Dear colleague,

Your SiN barrier lies on polyimide of thickness $H=$ 2 µm, bonded to a rigid carrier. Suppose you change $H$ to 0.5, 0.8, 4 or 6 µm and keep the film and its stress $\sigma$ fixed. How does the minimum-energy spacing $S$ of parallel cracks respond?

**Model.** The film has thickness $d$ and plane-strain modulus $E'$. The elastic polyimide, of shear modulus $G$, carries shear alone, with $d,H\ll L$. Cracks cut the film and stop at the polyimide; $\Gamma$ is the energy per unit crack area, both faces together. With $y$ measured from the middle of a strip, force balance and stress-free edges give

$$u''=\frac{u}{L^2},\qquad L=\sqrt{\frac{E'dH}{G}},\qquad u=-\frac{\sigma L}{E'}\,\frac{\sinh(y/L)}{\cosh x},\qquad x=\frac{S}{2L}.$$

The elastic energy released per crack and unit crack length is half the edge force $\sigma d$ times the total edge retraction, $(\sigma^2dL/E')\tanh x$. Relative to the uncracked film, the energy per unit area is therefore

$$U=\frac{d}{2Lx}\left(\Gamma-\frac{\sigma^2L}{E'}\tanh x\right).$$

Setting $dU/dx=0$ gives

$$\frac{\Gamma E'}{\sigma^2L}=f(x),\qquad f(x)=\tanh x-\frac{x}{\cosh^2x}.$$

Since $f'=2x\tanh x/\cosh^2x>0$, $f$ rises from 0 to 1. The root is unique and is a minimum. With $L_c=\Gamma E'/\sigma^2$, it exists for $L>L_c$; for $L\le L_c$, $U>0$ at every finite spacing and the film stays whole.

**Reasoning first.** Thicker polyimide lengthens $L$. Each crack then releases more energy, which favours more cracks, but it also unloads a wider zone, which favours fewer. To see which wins, write

$$S=2L_c\,\frac{x}{f(x)},\qquad \frac{d\ln S}{d\ln H}=\frac12\left(1-\frac{f}{xf'}\right).$$

The logarithmic derivative of $f'$, $1/x+2/\sinh 2x-2\tanh x$, falls steadily from $+\infty$ to $-2$, so $f'$ has one peak. Hence $xf'-f$, whose derivative is $xf''$, rises from 0 and then falls to $-1$, crossing zero once. $S$ thus has a single minimum in $H$, at $H^*$. It grows on either side and diverges as $H$ falls to the threshold $H_c=L_c^2G/(E'd)$.

Any widening caused by thicker polyimide is bounded. Because $f'/x^2$ decreases, $f>xf'/3$, so the exponent stays below $1/3$: if doubling $H$ widens $S$, it does so by less than 26 %.

Take $d=$ 1 µm and $\sigma=$ 400 MPa, with assumed $E'=$ 200 GPa, $G=$ 1 GPa and $\Gamma=$ 10 J/m². Then $H_c=$ 0.781 µm and $H^*=$ 1.60 µm. I therefore predict:

- 0.5 µm: below threshold, no cracks.
- 0.8 µm: 2.4 % above threshold, near the divergence, so wider spacing.
- 4 and 6 µm: beyond the minimum, so wider spacing, within the cube-root bound.

**Calculation.** Solving $f(x)=L_c/L$ gives:

| $H$ (µm) | $L$ (µm) | $x$ | $S$ (µm) | change in $S$ |
|---|---|---|---|---|
| 2 | 20 | 1.48 | 59.3 | reference |
| 0.5 | 10 | none | no cracks | array vanishes |
| 0.8 | 12.6 | 3.62 | 91.6 | +55 % |
| 4 | 28.3 | 1.16 | 65.5 | +11 % |
| 6 | 34.6 | 1.03 | 71.4 | +20 % |

The signs agree with the predictions. For this model film, wider crack spacing can follow from either thinner or thicker polyimide; thinning below $H_c$ removes the energetic reason to crack.

The plot below shows $S$ against $H$, on a logarithmic thickness axis starting at 0.8 µm, just above the threshold, with $d=$ 1 µm, $\sigma=$ 400 MPa, $E'=$ 200 GPa, $G=$ 1 GPa and $\Gamma=$ 10 J/m² held fixed. The spacing drops steeply from the thin side to its minimum at $H^*=$ 1.60 µm, then widens much more gently as the polyimide thickens.

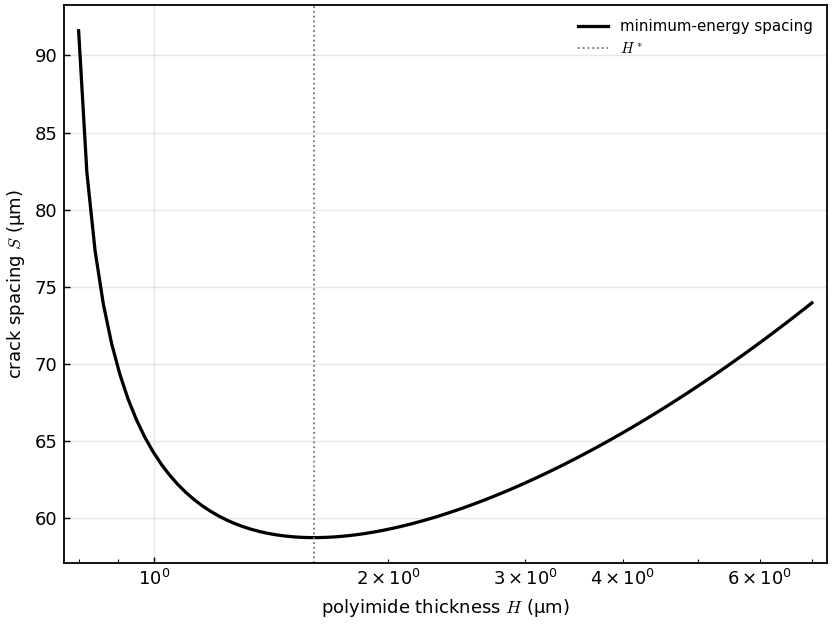

